# Heaviest ion for the 1s exercise: xenon, with Schrödinger

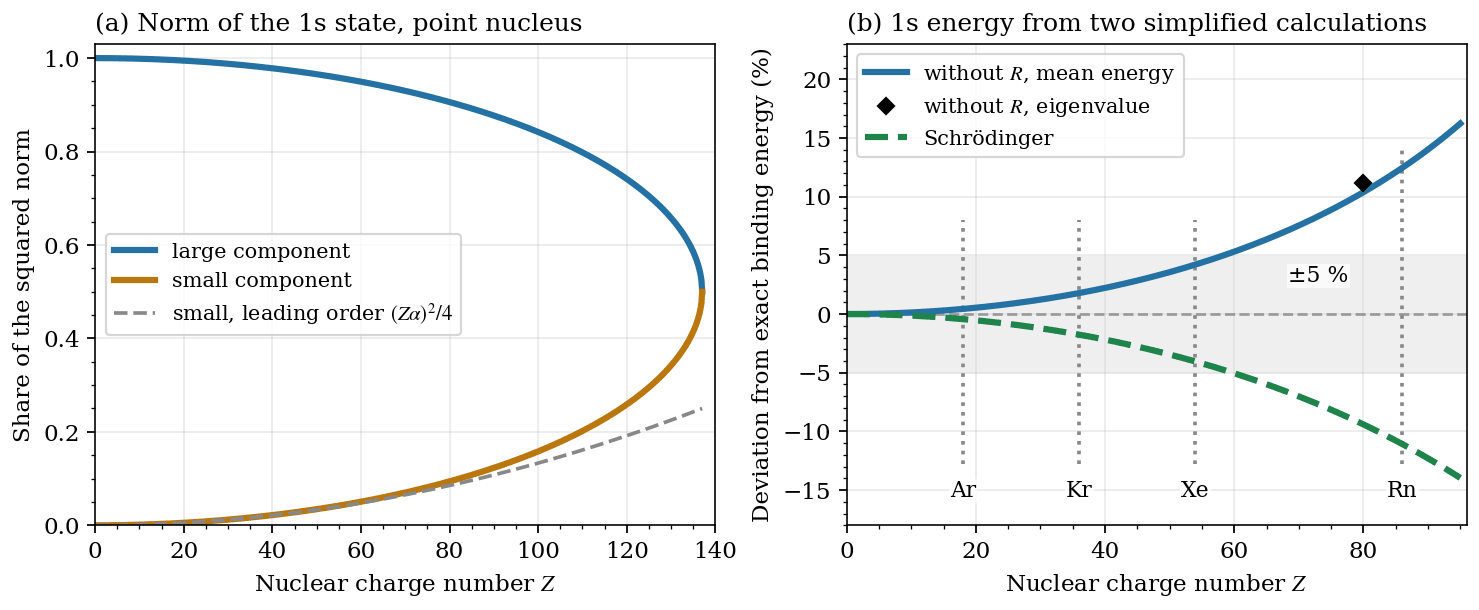

Dear Nilufar,

You asked for the heaviest noble gas your students can use if their 1s binding energy for the one-electron ion must come within 5 % of the exact value, and which of the two shortcuts they should take. My answer is xenon, with the plain Schrödinger equation. For radon they need the full relativistic calculation.

In panel (b), follow the dotted Xe line down to the green dashed curve. The crossing lies inside the grey band, and the curve doesn't leave the band until about $Z=60$, so xenon has some room to spare. The value at that crossing is the deviation to put in your answer key. On the Rn line, both curves are far outside.

The blue curve is also inside the band at Xe, so why not take the other shortcut? It starts from the Dirac equation, whose 1s state has a large and a small component. A matrix $X$ generates the small component from the large one, $\varphi$. Adding $X\varphi$ makes the state longer than $\varphi$ alone, and the factor $R=(1+X^\dagger X)^{-1/2}$ restores the length. The shortcut omits $R$.

Panel (a) tells you what that costs. Let $w$ be the small component's share of the squared norm, the orange curve. If $\varphi$ is normalized to 1, the complete state has squared norm $1/(1-w)$, and without $R$ the mean binding energy is too large by exactly this factor. For radon, $Z=86$, I read $w\approx0.11$, so

$$\frac{1}{1-0.11}\approx1.12,$$

or 12 % too much binding. You can check that against the blue curve on the Rn line.

The same share also gives the Schrödinger error. The exact binding energy is $2mc^2w$, with $m$ the electron mass and $c$ the speed of light, while Schrödinger gives $2mc^2w(1-w)$. It therefore falls short by the fraction $w$, which makes the green curve the orange one turned upside down and written in per cent. Your students could do all the work of finding $X$, forget one normalization, and end up about as far off as if they had ignored relativity, only on the other side.

What decides it for me is the black diamond at $Z=80$. The blue curve is a mean energy, evaluated with the large component of the exact 1s state. A student who diagonalizes the matrix without $R$ gets its lowest eigenvalue, which can't lie above that mean. The binding energy then comes out at least as large, so the real error sits on the blue curve or above it. At $Z=80$ the diamond shows the gap: nearly one percentage point.

There is no diamond at xenon, and the blue curve has less than one point left there before the edge of the band. The shortcut without $R$ might still pass, but the figure can't guarantee it. The green curve needs no such allowance, because it is the Schrödinger result itself.

So I would set it up like this:

- **Argon, krypton, xenon:** Schrödinger, tolerance 5 %.
- **Radon:** Dirac, with $R$ kept.

If you later tighten the tolerance to 2 %, find where the orange curve reaches 0.02 in panel (a). Krypton stays in and xenon drops out.

"Exact" here means the Dirac energy for one electron and a fixed point nucleus, without quantum-electrodynamic corrections. That is fine for an answer key, but please don't let the students compare their numbers with K-edge energies of the neutral gases, where the other electrons also shift the level.

Best wishes,
Tomasz